# Breakdown of quasineutrality in the diffusion profile

**Result.** A slab plasma has electron density $n_e=n_0\cos\beta x$ and Boltzmann electrons. Poisson's equation then requires

$$\frac{n_i-n_e}{n_e}=\frac{(\beta\lambda_{D0})^2}{\cos^3\beta x},\qquad \lambda_{D0}=\sqrt{\frac{\varepsilon_0k_BT_e}{n_0e^2}} .$$

For $\beta\lambda_{D0}\ll1$, quasineutrality breaks down where $n_e/n_0$ has fallen to the order of $(\beta\lambda_{D0})^{2/3}$.

## 1. Premises and conventions

- The plasma fills a slab $-L/2<x<L/2$ and is symmetric about $x=0$. Nothing varies along $y$ and $z$.
- The charged species are electrons and one kind of singly charged positive ion. The elementary charge is $e>0$, and $E=-d\phi/dx$ with $\phi(0)=0$.
- The temperatures $T_e$ and $T_i$ are uniform and constant, and so are the mobilities $\mu_e,\mu_i$ and the diffusion coefficients $D_e,D_i$. Each species obeys the Einstein relation $D=\mu k_BT/e$.
- Charged particles are neither produced nor lost in the volume.
- The quasineutral density vanishes at $x=\pm L/2$.
- The ratio $\mu_i/\mu_e$ is taken to zero at fixed $T_e/T_i$. This limit gives Boltzmann electrons (section 2).

Abbreviations: $\beta=\pi/L$, $\delta=\beta\lambda_{D0}$, $\theta=T_e/T_i$. The relative space charge is

$$\Delta(x)=\frac{n_i-n_e}{n_e}.$$

Quasineutrality means $|\Delta|\ll1$.

## 2. Field and profile of the quasineutral plasma

**Equal fluxes.** Set $n_i=n_e=n$ in the two continuity equations and subtract them. This gives $\partial(\Gamma_i-\Gamma_e)/\partial x=0$. Both fluxes vanish at $x=0$ by symmetry, so $\Gamma_i=\Gamma_e=\Gamma$ everywhere.

**Field.** The fluxes are

$$\Gamma=\mu_i nE-D_i\frac{\partial n}{\partial x},\qquad
\Gamma=-\mu_e nE-D_e\frac{\partial n}{\partial x}.$$

Equating them gives

$$E=-\frac{D_e-D_i}{\mu_e+\mu_i}\,\frac1n\frac{\partial n}{\partial x}. \tag{1}$$

Insert the Einstein relations and let $\mu_i/\mu_e\to0$:

$$E=-\frac{k_BT_e}{e}\,\frac1n\frac{\partial n}{\partial x}. \tag{2}$$

With $E=-\partial\phi/\partial x$ this integrates to the Boltzmann relation $n=n_0e^{e\phi/k_BT_e}$.

**Diffusion equation.** Put (1) back into the ion flux:

$$\Gamma=-D_a\frac{\partial n}{\partial x},\qquad
D_a=\frac{\mu_iD_e+\mu_eD_i}{\mu_i+\mu_e}\;\longrightarrow\;D_i(1+\theta). \tag{3}$$

The arrow denotes the same mobility limit. Continuity becomes

$$\frac{\partial n}{\partial t}=D_a\frac{\partial^2n}{\partial x^2}.$$

**Late profile.** The symmetric solutions that vanish at $\pm L/2$ are sums of

$$\cos(m\beta x)\,e^{-m^2D_a\beta^2t},\qquad m=1,3,5,\dots$$

The initial density is non-negative and not identically zero, and $\cos\beta x>0$ inside the slab. The amplitude of $m=1$, proportional to $\int n(x,0)\cos\beta x\,dx$, is therefore positive. Relative to $m=1$, the mode $m=3$ decays as $e^{-8D_a\beta^2t}$, and higher modes decay faster still. For $D_a\beta^2t\gg1$,

$$n(x,t)=n_0(t)\cos\beta x,\qquad n_0(t)\propto e^{-D_a\beta^2t}. \tag{4}$$

Below, $n_0$ is the central density at the instant considered.

## 3. Space charge required by Poisson's equation

Take $n_e=n_0\cos\beta x$ from (4). The Boltzmann relation gives

$$\phi=\frac{k_BT_e}{e}\ln\cos\beta x .$$

Differentiate twice:

$$E=-\frac{d\phi}{dx}=\frac{k_BT_e}{e}\,\beta\tan\beta x,\qquad
\frac{dE}{dx}=\frac{k_BT_e}{e}\,\frac{\beta^2}{\cos^2\beta x}.$$

The field points towards the walls on both sides. It holds electrons back and drives ions outwards. Poisson's equation, $dE/dx=e(n_i-n_e)/\varepsilon_0$, gives

$$n_i-n_e=\frac{\varepsilon_0k_BT_e}{e^2}\,\frac{\beta^2}{\cos^2\beta x}
=n_0\,\frac{\delta^2}{\cos^2\beta x}. \tag{5}$$

Division by $n_e=n_0\cos\beta x$ gives

$$\boxed{\;\Delta(x)=\frac{\delta^2}{\cos^3\beta x}\;} \tag{6}$$

**The three powers of the cosine.** Two come from the curvature of the potential. The third comes from the density by which the charge is divided.

**At the centre.** $\Delta(0)=\delta^2$. The space charge is positive there too, because the field must grow away from its zero at $x=0$.

**Local form.** The local Debye length satisfies $\lambda_D^2(x)=\lambda_{D0}^2/\cos\beta x$. Hence

$$\Delta=\frac{\beta^2\lambda_D^2(x)}{\cos^2\beta x}
=\lambda_D^2(x)\left[\beta^2+\left(\frac1n\frac{dn}{dx}\right)^2\right],$$

where $1/\cos^2=1+\tan^2$ was used. Towards the wall the Debye length grows and the gradient length shrinks. Both changes raise $\Delta$.

**Logical status.** The profile (4) was derived with $n_i=n_e$. Equation (6) is the charge difference which that profile then demands. The derivation is self-consistent where $\Delta\ll1$ and contradicts its own premise where $\Delta$ is of order one.

## 4. Where the approximation breaks down

**Criterion.** Let $\eta$ be the largest tolerated value of $\Delta$. Setting $\Delta=\eta$ in (6) gives

$$\frac{n_e}{n_0}=\left(\frac{\delta^2}{\eta}\right)^{1/3}. \tag{7}$$

The tolerance enters through its cube root. As a marker take $\eta=1$, which for $\delta<1$ defines a point $x_q$ inside the slab:

$$c_q\equiv\cos\beta x_q=\delta^{2/3}. \tag{8}$$

**Distance from the wall.** With $s=L/2-x$ one has $\cos\beta x=\sin\beta s$, so

$$s_q=\frac{1}{\beta}\arcsin\delta^{2/3}. \tag{9}$$

The local Debye length at the marker is $\lambda_{D0}/\sqrt{c_q}=c_q/\beta$, since $\lambda_{D0}=c_q^{3/2}/\beta$. The ratio of $s_q$ to this length is $\arcsin(c_q)/c_q$, which tends to 1 as $\delta\to0$. The marker then lies one local Debye length from the wall.

**Potential at the marker.**

$$\phi(x_q)=\frac{k_BT_e}{e}\ln c_q=\frac23\,\frac{k_BT_e}{e}\ln\delta .$$

**Electrons beyond the marker.** The share of electrons between the marker and the nearer wall, out of those in that half of the slab, is

$$\frac{\int_{x_q}^{L/2}\cos\beta x\,dx}{\int_0^{L/2}\cos\beta x\,dx}=1-\sin\beta x_q=1-\sqrt{1-\delta^{4/3}}. \tag{10}$$

For small $\delta$ this tends to $\delta^{4/3}/2$.

**A second sign of the breakdown.** By (5), the ion density demanded by Poisson's equation is, with $c=\cos\beta x$,

$$\frac{n_i}{n_0}=c+\frac{\delta^2}{c^2}.$$

Its derivative with respect to $c$ is $1-2\delta^2/c^3$. For $2\delta^2<1$ the demanded density has a minimum at $c=(2\delta^2)^{1/3}$, where $\Delta=1/2$. Nearer the wall it rises, whereas the assumed profile keeps falling. The contradiction again appears at $n_e/n_0$ of order $\delta^{2/3}$.

**Time dependence.** At constant $T_e$, $\delta^2\propto1/n_0$. Equations (4) and (8) give $c_q\propto n_0^{-1/3}\propto e^{D_a\beta^2t/3}$ as long as (4) describes the centre. The marker moves inwards while the plasma decays. The condition $\Delta(0)=1$ corresponds to the central density

$$n_*=\frac{\varepsilon_0k_BT_e\beta^2}{e^2}=n_0\delta^2. \tag{11}$$

## 5. The scale survives when the ions respond

Equation (6) keeps $n_e$ on the cosine. Near the wall both densities may depart from it. The test is to solve for both densities there, with the premises on transport and Boltzmann electrons retained.

**Scaled variables.** Measure $s$ from the plane where the extrapolated cosine vanishes, and write

$$s=\frac{\delta^{2/3}}{\beta}\,\xi,\quad n_i=n_0\delta^{2/3}N_i(\xi),\quad n_e=n_0\delta^{2/3}N_e(\xi),\quad N_e=e^{\Phi}.$$

The Boltzmann relation makes $\Phi$ equal to $e\phi/k_BT_e$ up to a constant.

**Poisson's equation.** The second derivative of $\phi$ carries the factor $(k_BT_e/e)\beta^2\delta^{-4/3}$, and the charge carries $en_0\delta^{2/3}/\varepsilon_0$. Their ratio is $\delta^2\,\delta^{-4/3}\,\delta^{-2/3}=1$, so

$$\frac{d^2\Phi}{d\xi^2}=N_e-N_i. \tag{12}$$

**Ion flux.** The flux towards the wall that enters the layer is $D_an_0\beta$ to leading order. The decay of density inside the layer changes it by an amount of order $D_a\beta^2\cdot n_0\delta^{2/3}\cdot\delta^{2/3}/\beta$, a relative change of order $\delta^{4/3}$. At fixed $\xi$ this vanishes as $\delta\to0$. Along increasing $s$ the ion flux is then

$$-D_i\frac{dn_i}{ds}-\mu_in_i\frac{d\phi}{ds}=-D_an_0\beta .$$

Divide by $-D_in_0\beta$ and use (3) and the Einstein relations:

$$\frac{dN_i}{d\xi}+\theta N_i\frac{d\Phi}{d\xi}=1+\theta. \tag{13}$$

Neither (12) nor (13) contains $\delta$. At fixed $\theta$ the layer therefore has thickness of order $\delta^{2/3}/\beta$ and density of order $n_0\delta^{2/3}$.

**Matching to the interior.** For large $\xi$ try

$$N_e=\xi+\frac{a}{\xi^2}+\dots,\qquad N_i=\xi+\frac{b}{\xi^2}+\dots$$

To leading order $\Phi=\ln\xi$, so (12) gives $N_i-N_e=1/\xi^2$ and $b-a=1$. The terms of order $\xi^{-3}$ in (13) give

$$-2b+\theta(b-3a)=0 .$$

Together,

$$a=\frac{\theta-2}{2(1+\theta)},\qquad b=\frac{3\theta}{2(1+\theta)}. \tag{14}$$

The response of the ions fixes how the departure is shared between the two densities. The relative difference itself is

$$\frac{N_i-N_e}{N_e}\to\frac1{\xi^3}.$$

Near the wall $\cos\beta x\approx\beta s=\delta^{2/3}\xi$, and (6) also gives $\Delta=1/\xi^3$. Thus (6) is the leading relative space charge on the plasma side of the layer. At $\xi$ of order one, no power of $\delta$ remains to make the charge difference small.

## 6. Illustration: late helium afterglow

Helium serves as the process gas at 1 Torr. The central plasma density is $n_0=$ 10¹³ m⁻³. The model slab has an assumed width $L=$ 3 cm. Electrons, ions and gas have an assumed common temperature of 300 K, so $\theta=1$. The profile is taken as (4), with Boltzmann electrons.

**Small parameter.**

- $\beta=\pi/L=$ 105 m⁻¹
- $\lambda_{D0}=$ 0.378 mm
- $\delta=\beta\lambda_{D0}=$ 0.0396
- $\Delta(0)=\delta^2=$ 0.00157

**Marker $\Delta=1$.** Equation (8) gives $n_e/n_0=$ 0.116, which is an electron density of 1.16 × 10¹² m⁻³. By (9) the marker lies 1.11 mm from the wall. The potential there is −55.7 mV relative to the centre. By (10), 0.677 percent of the electrons in each half of the slab lie beyond it.

The demanded ion density has a minimum 1.40 mm from the wall and rises again closer to it, while the electron density keeps falling. Both are plotted relative to $n_0$ against the distance $s$ from the wall, for $n_0=$ 10¹³ m⁻³, $L=$ 3 cm and $T_e=$ 300 K. The curves nearly coincide on the plasma side, and at the marker the demanded ion density is twice the electron density.

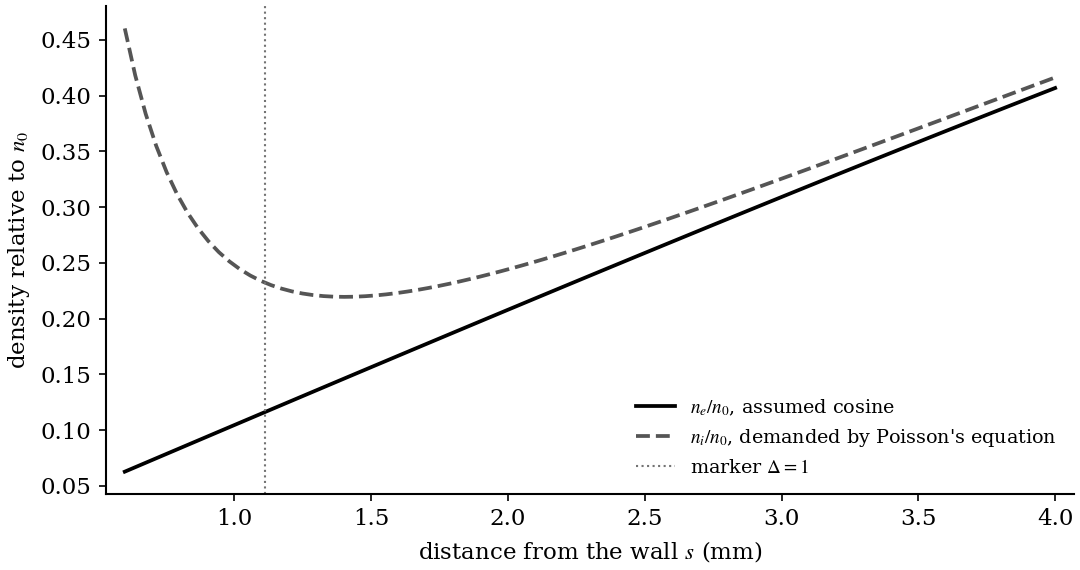

| $n_e/n_0$ | distance from wall (mm) | $\Delta$ |
|---|---|---|
| 1 | 15 | 0.00157 |
| 1/2 | 5 | 0.0125 |
| 1/4 | 2.41 | 0.100 |
| 1/8 | 1.20 | 0.802 |

For the stricter tolerance $\eta=1/10$, equation (7) places the limit at $n_e/n_0=$ 0.250, a distance of 2.42 mm from the wall.

**Role of the pressure.** The ideal gas law gives a gas density $n_g=p/k_BT=$ 3.22 × 10²² m⁻³. With an assumed ion–neutral cross-section $\sigma=$ 10⁻¹⁸ m², the ion mean free path is $\lambda_i=1/(n_g\sigma)=$ 0.0311 mm. Two ratios test the ion drift–diffusion law at the marker:

- $\lambda_i/s_q=$ 0.0279
- $eE\lambda_i/k_BT=\beta\lambda_i\tan\beta x_q=$ 0.0278

Both are below one tenth. In this model, quasineutrality is lost while the ions are still collisional on the scale of the layer.

**Further decay.** Equation (11) gives $n_*=$ 1.57 × 10¹⁰ m⁻³. At this central density, the quasineutral cosine would demand a relative space charge of one even at the centre.